# When the effective mass is good enough for tunnelling

An electron in the gap of a short channel decays as $e^{-\kappa x}$. Continuing the conduction-band parabola into the gap gives a decay constant $\kappa_p$ that is too large, because the parabola ignores the valence band. For a symmetric two-band Dirac model at normal incidence,

$$\frac{\kappa}{\kappa_p}=\sqrt{1-\frac{\delta}{E_g}},$$

where $\delta=\Delta-E$ is the depth below the conduction edge and $E_g=2\Delta$ is the gap. What matters for leakage is the factor $F=e^{2(\kappa_p-\kappa)L}$ by which the parabola underestimates the exponential across a length $L$. The map below shows it for illustrative parameters, not those of a particular material, with $E_g=1.63$ eV.

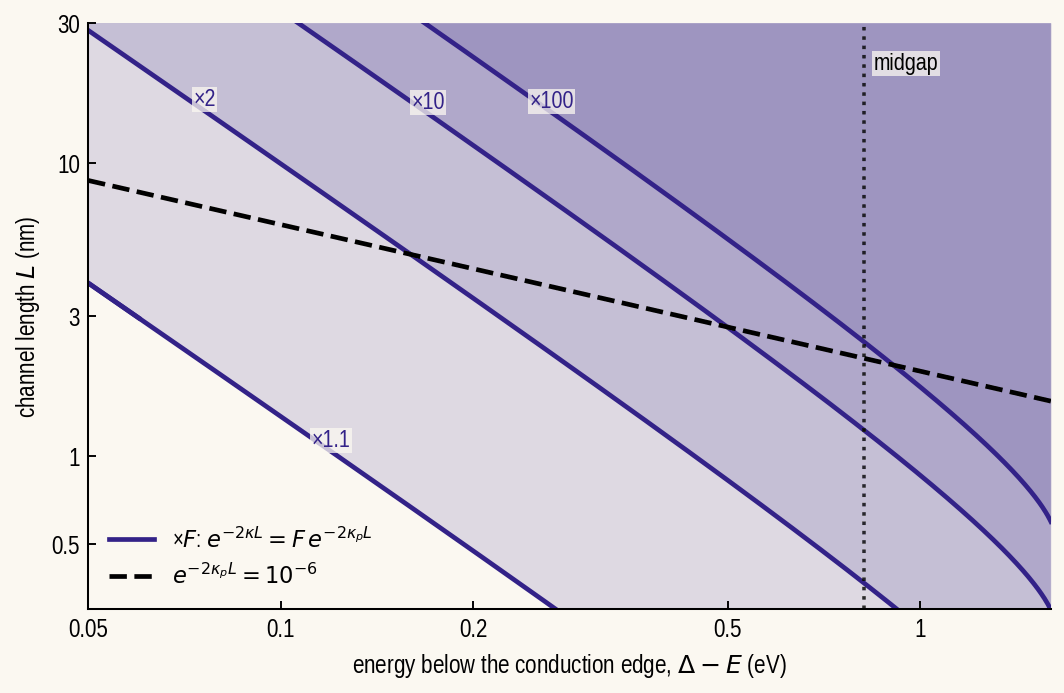

Start with the solid contours. At fixed depth, going from ×10 to ×100 doubles the length, since $\ln F\propto L$. Depth acts more strongly. Along ×2, going from 0.1 to 0.2 eV shortens the permitted channel from about 10 nm to about 3.5 nm, close to the factor $2^{3/2}$ expected for a shallow state: $\kappa_p$ grows as $\delta^{1/2}$, and its relative error as $\delta$.

The unshaded corner, where the error is below 10%, looks like safe ground. The dashed line, on which the parabola predicts a suppression of $10^{-6}$, never enters it. For shallow states on that line,

$$\ln F\simeq \frac{\delta}{2E_g}\,\ln 10^{6},$$

so $F=1.1$ requires $\delta\approx0.023$ eV, beyond the left edge of the map and slightly less than the thermal energy at room temperature. A strongly blocking barrier makes even a small relative error in $\kappa$ count.

Now follow the dashed line to the right and read the depth at which it meets ×2. This is where the parabola first costs a factor of two at this suppression. If the linear law continued to hold, ×100 would be reached at $\ln100/\ln2\approx6.6$ times that depth, somewhat beyond 1 eV. The drawn crossing comes sooner. Deep in the gap the error outgrows its shallow-state form, because the true $\kappa$ turns back towards zero at the valence edge while $\kappa_p$ keeps rising. The same departure bends the upper contours downwards at the right.

The contours compare exponentials only. Matching to the leads adds a prefactor that can itself amount to a factor of a few. Below the ×2 contour, then, the contacts may matter as much as the choice of $\kappa$. Near midgap, at the lengths marked by the dashed line, the band model is the larger concern: there the parabola misjudges the exponential by well over an order of magnitude.